# The $n$-mode expansion by inclusion–exclusion

**Conventions.** A potential $V(q_1,\dots,q_M)$ depends on $M$ vibrational coordinates, called modes. They range independently over intervals that contain 0, and $q=0$ is the reference geometry. The letters $S,T,U$ denote sets of modes, and $|S|$ is the number of modes in $S$.

The *cut* $S$ is the $|S|$-dimensional coordinate subspace on which $q_j=0$ for all $j\notin S$. The *cut potential* $V_S$ is $V$ with these coordinates set to zero. It is read as a function on the whole domain that does not depend on the modes outside $S$. Thus $V_\emptyset=V(0)$ and $V_{\{1,\dots,M\}}=V$. We write $V_{12}$ for $V_{\{1,2\}}$.

For binomial coefficients, $\binom{m}{j}=0$ if $j>m\ge0$, and $\binom{-1}{0}=1$.

## Problem 1. Intrinsic terms

Define the intrinsic terms $\bar V_S$ by requiring, for every $S$,

$$V_S=\sum_{T\subseteq S}\bar V_T. \tag{1}$$

(a) Show that the unique solution is

$$\bar V_S=\sum_{T\subseteq S}(-1)^{|S|-|T|}\,V_T. \tag{2}$$

(b) Show that $\bar V_S$ vanishes when any one of its own coordinates is zero.

**Solution.** (a) Equation (1) gives $\bar V_\emptyset=V_\emptyset$. For larger $S$ it gives $\bar V_S$ as $V_S$ minus the intrinsic terms of proper subsets. By induction on $|S|$ there is one solution and no second.

Let $P_i$ be the linear operator that sets $q_i=0$. These operators commute and obey $P_i^2=P_i$. In terms of them,

$$V_S=\prod_{j\notin S}P_j\,V.$$

Insert the identity $1=(1-P_i)+P_i$ for every $i\in S$ and multiply out. Each term is labelled by the set $T\subseteq S$ of modes that carry the factor $1-P_i$; all other modes carry $P_j$. The sum has the form (1), so by uniqueness

$$\bar V_S=\prod_{i\in S}(1-P_i)\prod_{j\notin S}P_j\,V. \tag{3}$$

Now multiply out the first product in (3). Choose $1$ for the modes of a subset $T$ and $-P_i$ for the remaining $|S|-|T|$ modes of $S$. The term obtained is $(-1)^{|S|-|T|}V_T$, which proves (2). The lowest cases are

$$\bar V_i=V_i-V_\emptyset,\qquad \bar V_{ij}=V_{ij}-V_i-V_j+V_\emptyset.$$

(b) For $i\in S$, apply $P_i$ to (3). Since $P_i(1-P_i)=0$, the result is $P_i\bar V_S=0$.

## Problem 2. What a truncation keeps

For $0\le n\le M$ define the $n$-mode potential

$$V^{(n)}=\sum_{|S|\le n}\bar V_S. \tag{4}$$

(a) Show that $V^{(n)}=V$ on every cut of dimension at most $n$.

(b) For analytic $V$, find which monomials of the Taylor series about $q=0$ survive in $V^{(n)}$.

(c) Bound the error away from the cuts, for $V$ with bounded continuous derivatives through order $M$.

**Solution.** (a) Take a point on a cut $U$ with $|U|\le n$. If $S$ contains a mode outside $U$, that coordinate is zero, and $\bar V_S=0$ by Problem 1(b). The remaining sets are the subsets of $U$. All of them occur in (4), because none has more than $n$ members. By (1) they add up to $V_U$, which equals $V$ on this cut.

The truncation is therefore exact on all cuts of dimension up to $n$, at any displacement within the domain. For $n=M$ the cut is the whole domain, so $V^{(M)}=V$.

(b) The operator $P_i$ annihilates a monomial that contains $q_i$ and leaves any other unchanged. The operator $1-P_i$ does the reverse. By (3), $\bar V_S$ collects the monomials that contain every coordinate of $S$ and no other.

Hence $V^{(n)}$ keeps each monomial with at most $n$ different coordinates, whatever its degree. For example, $q_1^6$ belongs to $\bar V_1$ and $q_1q_2q_3$ to $\bar V_{123}$. The Taylor series of $V-V^{(n)}$ has no term of degree below $n+1$.

(c) By the fundamental theorem of calculus, applying $1-P_i$ is the same as differentiating with respect to $q_i$ and integrating from 0 to $q_i$. For $S=\{1,\dots,k\}$, equation (3) becomes

$$\bar V_S=\int_0^{q_1}\!dt_1\cdots\int_0^{q_k}\!dt_k\;\frac{\partial^k V_S(t_1,\dots,t_k)}{\partial t_1\cdots\partial t_k},$$

and likewise for any other nonempty set. Let $B_S$ bound the modulus of this mixed derivative. The error is the sum of the omitted intrinsic terms, so

$$\bigl|V-V^{(n)}\bigr|\le\sum_{|S|>n}B_S\prod_{i\in S}|q_i|. \tag{5}$$

## Problem 3. The weight of each cut

(a) Write $V^{(n)}$ directly in terms of cut potentials.

(b) Derive a sum rule for the weights. Bound the error of $V^{(n)}$ when each value of a cut potential is in error by at most $\varepsilon$.

**Solution.** (a) Insert (2) into (4) and fix a set $T$ with $|T|=k\le n$. The potential $V_T$ occurs in $\bar V_S$ for every $S\supseteq T$. A set $S$ with $k+j$ members is made by adding $j$ of the other $M-k$ modes. There are $\binom{M-k}{j}$ such sets, each contributing the sign $(-1)^j$. The truncation requires $j\le n-k$, so the weight of $V_T$ is

$$c_k=\sum_{j=0}^{n-k}(-1)^j\binom{M-k}{j}.$$

It depends on the size of $T$ and not on its members.

Put $m=M-k$ and suppose $m\ge1$. Define $t_j=(-1)^j\binom{m-1}{j}$ for $j\ge0$, and $t_{-1}=0$. Pascal's rule $\binom mj=\binom{m-1}{j}+\binom{m-1}{j-1}$ gives

$$(-1)^j\binom mj=t_j-t_{j-1}.$$

The sum telescopes to $c_k=t_{n-k}$. The remaining case $m=0$ means $k=n=M$. There $c_M=1$, in agreement with the convention $\binom{-1}{0}=1$. For all $0\le n\le M$, therefore,

$$\boxed{V^{(n)}=\sum_{k=0}^{n}(-1)^{n-k}\binom{M-k-1}{n-k}\sum_{|S|=k}V_S.} \tag{6}$$

The cuts of highest dimension have weight $c_n=1$. For $n=2$,

$$V^{(2)}=\sum_{i<j}V_{ij}-(M-2)\sum_iV_i+\binom{M-1}{2}V_\emptyset.$$

Each $\bar V_i$ is contained in $M-1$ pair potentials, and the second sum removes the $M-2$ surplus copies.

(b) For a constant potential, $V_S=V$ for every $S$, and $V^{(n)}=V$ by Problem 2(b). There are $\binom Mk$ cuts of dimension $k$, so

$$\sum_{k=0}^n\binom Mk c_k=1.$$

An error common to all cut potentials thus passes into $V^{(n)}$ unchanged. For arbitrary errors of modulus at most $\varepsilon$, the triangle inequality bounds the error of (6) by $\Lambda\varepsilon$, where

$$\Lambda=\sum_{k=0}^n\binom Mk\,|c_k|.$$

For $M=12$ and $n=3$, the weights $c_0,\dots,c_3$ are -165, 45, -9 and 1, and $\Lambda$ = 1519.

## Problem 4. Number of points

Give each mode a grid made of the value 0 and $g$ nonzero values. How many values of a general $V$ are needed to fix $V^{(n)}$ on the whole product grid?

**Solution.** Call the set of nonzero coordinates of a grid point its support. A given support of size $k$ belongs to $g^k$ points, and there are $\binom Mk$ supports of that size. Different supports share no point.

Equation (6) uses the cuts of dimension at most $n$. Their grid points are those with a support of size at most $n$, and their number is

$$\boxed{N_n=\sum_{k=0}^n\binom Mk g^k.} \tag{7}$$

No smaller number suffices. By Problem 2(a), $V^{(n)}$ equals $V$ at each of these points, and the values of a general $V$ at distinct points are independent.

For $n=M$ the binomial theorem gives $N_M=(g+1)^M$, the full grid. At fixed $n$ and $g$, the count $N_n$ is a polynomial in $M$ with leading term $(gM)^n/n!$. Truncation thus replaces exponential growth in $M$ by growth as $M^n$.

For $g$ = 8 the counts are:

| $M$ | $N_1$ | $N_2$ | $N_3$ | full grid |
|---|---|---|---|---|
| 6 | 49 | 1009 | 11249 | 5.31 × 10⁵ |
| 12 | 97 | 4321 | 116961 | 2.82 × 10¹¹ |

## Problem 5. Matrix elements

A variational calculation uses the product basis $|v\rangle=|v_1\rangle\cdots|v_M\rangle$. The functions of each mode are orthonormal with measure $dq_i$, and the integrals below are taken to exist.

(a) Show that $V^{(n)}$ does not connect states that differ in more than $n$ modes.

(b) For a harmonic oscillator on the real line with ground-state variance $\sigma^2$, evaluate $\langle v|e^{\lambda q}|0\rangle$.

**Solution.** (a) The term $\bar V_S$ does not depend on the modes outside $S$, so these integrate to overlaps:

$$\langle v|\bar V_S|v'\rangle=\langle v_S|\bar V_S|v'_S\rangle\prod_{j\notin S}\delta_{v_jv'_j}. \tag{8}$$

Here $|v_S\rangle$ is the product over the modes in $S$. The remaining integral has dimension $|S|$.

Let $U$ be the set of modes in which $v$ and $v'$ differ. The element (8) vanishes unless $S\supseteq U$. If $|U|>n$, no term of (4) meets this condition, and $\langle v|V^{(n)}|v'\rangle=0$.

(b) Write $q=\sigma(b+b^\dagger)$ with $[b,b^\dagger]=1$. Fix the phases by $|v\rangle=(b^\dagger)^v|0\rangle/\sqrt{v!}$. Since the commutator is a number, the Baker–Campbell–Hausdorff formula gives

$$e^{\lambda q}=e^{\lambda^2\sigma^2/2}\,e^{\lambda\sigma b^\dagger}e^{\lambda\sigma b}.$$

The last factor leaves $|0\rangle$ unchanged. Expanding the middle factor yields

$$\langle v|e^{\lambda q}|0\rangle=\frac{(\lambda\sigma)^v}{\sqrt{v!}}\,e^{\lambda^2\sigma^2/2}. \tag{9}$$

## Problem 6. H₂O: three modes

Take a bent reference geometry with two O–H distances $r_e$ and bond angle $\theta_e$. With the bond extensions $x_i=r_i-r_e$, use

$$q_1=\tfrac12(x_1+x_2),\qquad q_2=\theta-\theta_e,\qquad q_3=\tfrac12(x_1-x_2).$$

Angles are in radians. Let $V$ be analytic at the reference and unchanged by exchange of the two hydrogen nuclei.

(a) Write out the truncations and count their points.

(b) Find the lowest monomial that the two-mode potential can miss.

**Solution.** (a) Three nuclei have nine coordinates. Removing three translations and three rotations leaves $M=3$. The weights $(c_0,\dots,c_n)$ in (6) are $(-2,1)$ for $n=1$, $(1,-1,1)$ for $n=2$, and $(0,0,0,1)$ for $n=3$. Hence

$$\begin{aligned}
V^{(1)}&=V_1+V_2+V_3-2V_\emptyset,\\
V^{(2)}&=V_{12}+V_{13}+V_{23}-V_1-V_2-V_3+V_\emptyset,\\
V^{(3)}&=V_{123}=V.
\end{aligned} \tag{10}$$

The three-mode expansion is exact for any potential of H₂O. The whole error of the two-mode form is the single term $V-V^{(2)}=\bar V_{123}$.

For $g$ = 8, equation (7) gives $N_1$ = 25, $N_2$ = 217 and $N_3$ = 729. The last step adds the $g^3$ = 512 points that lie on none of the three coordinate planes.

(b) Exchange of the hydrogens reverses $q_3$ and leaves $q_1$ and $q_2$ unchanged. So $V$ is even in $q_3$. Setting coordinates to zero preserves this property, and by (2) every intrinsic term is even in $q_3$.

Each monomial of $\bar V_{123}$ contains all three coordinates, with an even power of $q_3$. The product $q_1q_2q_3$ is excluded, and the lowest allowed monomial is $q_1q_2q_3^2$. In these coordinates $V^{(2)}$ therefore contains the complete quadratic and cubic force field, and every quartic term except this one.

## Problem 7. H₂O: a model surface

Take two Morse bonds, a harmonic bend and a stretch–bend coupling:

$$V=D(y_1^2+y_2^2)+\tfrac12Kq_2^2+fq_2(y_1+y_2),\qquad y_i=1-e^{-ax_i}. \tag{11}$$

The assumed parameters are $D$ = 5 eV, $a$ = 2.2 Å⁻¹, $K$ = 4.5 eV and $f$ = 0.7 eV. All energies below belong to this model. They are quoted as wavenumbers, that is, divided by $hc$.

(a) Check that the reference is the minimum, and find all intrinsic terms.

(b) Evaluate the truncations at $q_1$ = 0.1 Å, $q_2$ = 0.3, $q_3$ = 0.15 Å.

(c) At which order does the expansion end if $x_1,x_2,q_2$ are used as modes?

**Solution.** (a) Completing the squares gives

$$V=D\sum_{i=1}^2\Bigl(y_i+\frac{fq_2}{2D}\Bigr)^2+\frac12\Bigl(K-\frac{f^2}{D}\Bigr)q_2^2.$$

The parameters satisfy $f^2<KD$. Hence $V\ge0$, and the minimum is $V_\emptyset=0$.

Abbreviate $E=e^{-aq_1}$, $C=\cosh aq_3$ and $C_2=\cosh2aq_3$. Since $x_{1,2}=q_1\pm q_3$,

$$e^{-ax_1}+e^{-ax_2}=2EC,\qquad e^{-2ax_1}+e^{-2ax_2}=2E^2C_2,$$

and (11) becomes

$$V=2D(1-2EC+E^2C_2)+\tfrac12Kq_2^2+2fq_2(1-EC). \tag{12}$$

Each term is a product of one-mode factors, so (3) acts factor by factor. The operator $P_i$ replaces the factor of mode $i$ by its value at zero, and $1-P_i$ subtracts that value. At the reference $E=C=C_2=1$. With $C_2=2C^2-1$ in the third line,

$$\begin{aligned}
\bar V_1&=2D(1-E)^2,\\
\bar V_2&=\tfrac12Kq_2^2,\\
\bar V_3&=4DC(C-1),\\
\bar V_{12}&=2fq_2(1-E),\\
\bar V_{13}&=2D\bigl[(E^2-1)(C_2-1)-2(E-1)(C-1)\bigr],\\
\bar V_{23}&=-2fq_2(C-1),\\
\bar V_{123}&=2fq_2(1-E)(C-1).
\end{aligned} \tag{13}$$

The leading terms of $1-E$ and $C-1$ are $aq_1$ and $a^2q_3^2/2$. So $\bar V_{123}$ begins with $fa^3q_1q_2q_3^2$, the monomial found in Problem 6(b).

(b) The cut potentials follow from (11), the intrinsic terms from (13):

| $S$ | $V_S$ (cm⁻¹) | $\bar V_S$ (cm⁻¹) |
|---|---|---|
| 1 | 3145.5 | 3145.5 |
| 2 | 1633.3 | 1633.3 |
| 3 | 9350.4 | 9350.4 |
| 1, 2 | 5447.7 | 669.0 |
| 1, 3 | 7762.8 | -4733.1 |
| 2, 3 | 10797.5 | -186.1 |
| 1, 2, 3 | 9915.6 | 36.8 |

Equation (10), applied to the cut potentials, gives $V^{(1)}$ = 14129.1 cm⁻¹ and $V^{(2)}$ = 9878.9 cm⁻¹. The same values result from adding the first three and the first six intrinsic terms. Adding the seventh gives $V^{(3)}$ = 9915.6 cm⁻¹, the value of (11) at this point.

How does the error of each truncation change as the point moves away from the cut $q_3=0$? The plot shows both errors against $q_3$ on logarithmic axes, with $q_1$ = 0.1 Å and $q_2$ = 0.3 held fixed. The two-mode error $\bar V_{123}$ vanishes as $q_3^2$ toward the cut, where $V^{(2)}$ is exact, whereas the one-mode error tends to $\bar V_{12}$ = 669.0 cm⁻¹ and has a dip only where the omitted terms cancel and it changes sign.

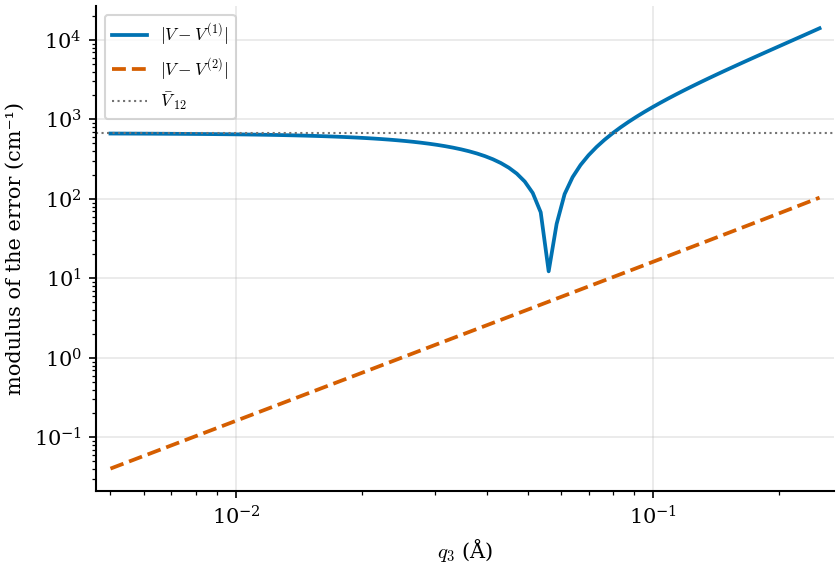

(c) No term of (11) contains all of $x_1,x_2,q_2$. Each is annihilated by the factor $1-P_i$ of a coordinate that it lacks. The three-mode term vanishes, and $V^{(2)}=V$ in these coordinates. The two-mode terms $fq_2y_i$ remain, so the expansion ends at $n=2$.

For the same surface, $\bar V_{123}\ne0$ in the coordinates $q_1,q_2,q_3$. A truncation with $n<M$ thus depends on the choice of coordinates, while $V^{(M)}=V$ holds for every choice.

## Problem 8. H₂O: the coupling carried by the third order

Complete the model for zero total angular momentum. Let $q_1,q_2,q_3$ range over the real line, with (12) as potential, and take

$$H=\tfrac12\sum_{i,j}G_{ij}p_ip_j+V,\qquad p_i=-i\hbar\,\partial/\partial q_i.$$

The constants $G_{ij}=\sum_\alpha\nabla_\alpha q_i\cdot\nabla_\alpha q_j/m_\alpha$ are sums over the atoms, evaluated at the reference. Assume $r_e$ = 0.96 Å and $\theta_e$ = 1.8. The masses are $m_{\rm H}$ = 1.008 amu and $m_{\rm O}$ = 15.995 amu.

As basis use the eigenfunctions of $\tfrac12G_{ii}p_i^2+\tfrac12F_{ii}q_i^2$, where $F_{ii}=\partial^2V/\partial q_i^2$ at the reference. Find the elements of $V^{(1)}$, $V^{(2)}$ and $V^{(3)}$ between $|000\rangle$ and the states $|110\rangle$ and $|112\rangle$.

**Solution.** Expanding (12) gives $F_{11}=F_{33}=4Da^2$ and $F_{22}=K$.

Let $\mathbf e_1,\mathbf e_2$ be the unit vectors from O to the hydrogens. The gradients of $q_1$ (upper sign) and $q_3$ (lower sign) are $\mathbf e_1/2$ and $\pm\mathbf e_2/2$ on the hydrogens, and $-(\mathbf e_1\pm\mathbf e_2)/2$ on oxygen.

The gradients of $\theta$ on the hydrogens lie in the molecular plane, perpendicular to the bonds. They have length $1/r_e$ and scalar product $-\cos\theta_e/r_e^2$. The gradient on oxygen is minus their sum. Therefore

$$G_{11},\,G_{33}=\frac12\Bigl(\frac1{m_{\rm H}}+\frac{1\pm\cos\theta_e}{m_{\rm O}}\Bigr),\qquad G_{22}=\frac{2}{r_e^2}\Bigl(\frac1{m_{\rm H}}+\frac{1-\cos\theta_e}{m_{\rm O}}\Bigr).$$

Oscillator $i$ has mass $1/G_{ii}$ and force constant $F_{ii}$, so its ground-state variance is

$$\sigma_i^2=\frac\hbar2\sqrt{\frac{G_{ii}}{F_{ii}}}.$$

This gives $\sigma_1$ = 0.0487 Å, $\sigma_2$ = 0.152 and $\sigma_3$ = 0.0490 Å.

Both target states differ from $|000\rangle$ in modes 1 and 2. By (8), the terms that can contribute are $\bar V_{12}$ and $\bar V_{123}$. Put $\beta_i=a\sigma_i$ for $i=1,3$. Then $\langle1|q_2|0\rangle=\sigma_2$, and (9) gives

$$\langle1|1-E|0\rangle=\beta_1e^{\beta_1^2/2},\qquad\langle0|C|0\rangle=e^{\beta_3^2/2},\qquad\langle2|C|0\rangle=\frac{\beta_3^2}{\sqrt2}\,e^{\beta_3^2/2}.$$

Define $A=2f\sigma_2\beta_1e^{\beta_1^2/2}$. From (13),

$$\langle11v_3|\bar V_{12}|000\rangle=A\,\delta_{v_30},\qquad\langle11v_3|\bar V_{123}|000\rangle=A\bigl(\langle v_3|C|0\rangle-\delta_{v_30}\bigr).$$

The two-mode potential has the first of these elements. The three-mode potential has their sum:

$$\langle110|V^{(3)}|000\rangle=A\,e^{\beta_3^2/2},\qquad\langle112|V^{(3)}|000\rangle=\frac{A\beta_3^2}{\sqrt2}\,e^{\beta_3^2/2}.$$

| Potential | Points | Element to state 110 (cm⁻¹) | Element to state 112 (cm⁻¹) |
|---|---|---|---|
| $V^{(1)}$ | 25 | 0 | 0 |
| $V^{(2)}$ | 217 | 185.29 | 0 |
| $V^{(3)}=V$ | 729 | 186.37 | 1.53 |

The two-mode element to $|110\rangle$ falls short by the fraction $1-e^{-\beta_3^2/2}$, or 0.58 %. The reason is that $\bar V_{12}$ holds $q_3$ at zero, whereas the full element averages $C$ over the ground state of mode 3.

Each term of the kinetic operator acts on at most two modes, so it does not connect $|000\rangle$ with $|112\rangle$. The Hamiltonian element between these states is therefore zero in the two-mode model. With $\bar V_{123}$ included it is 1.53 cm⁻¹, and since $M=3$ this is the element of the untruncated model Hamiltonian.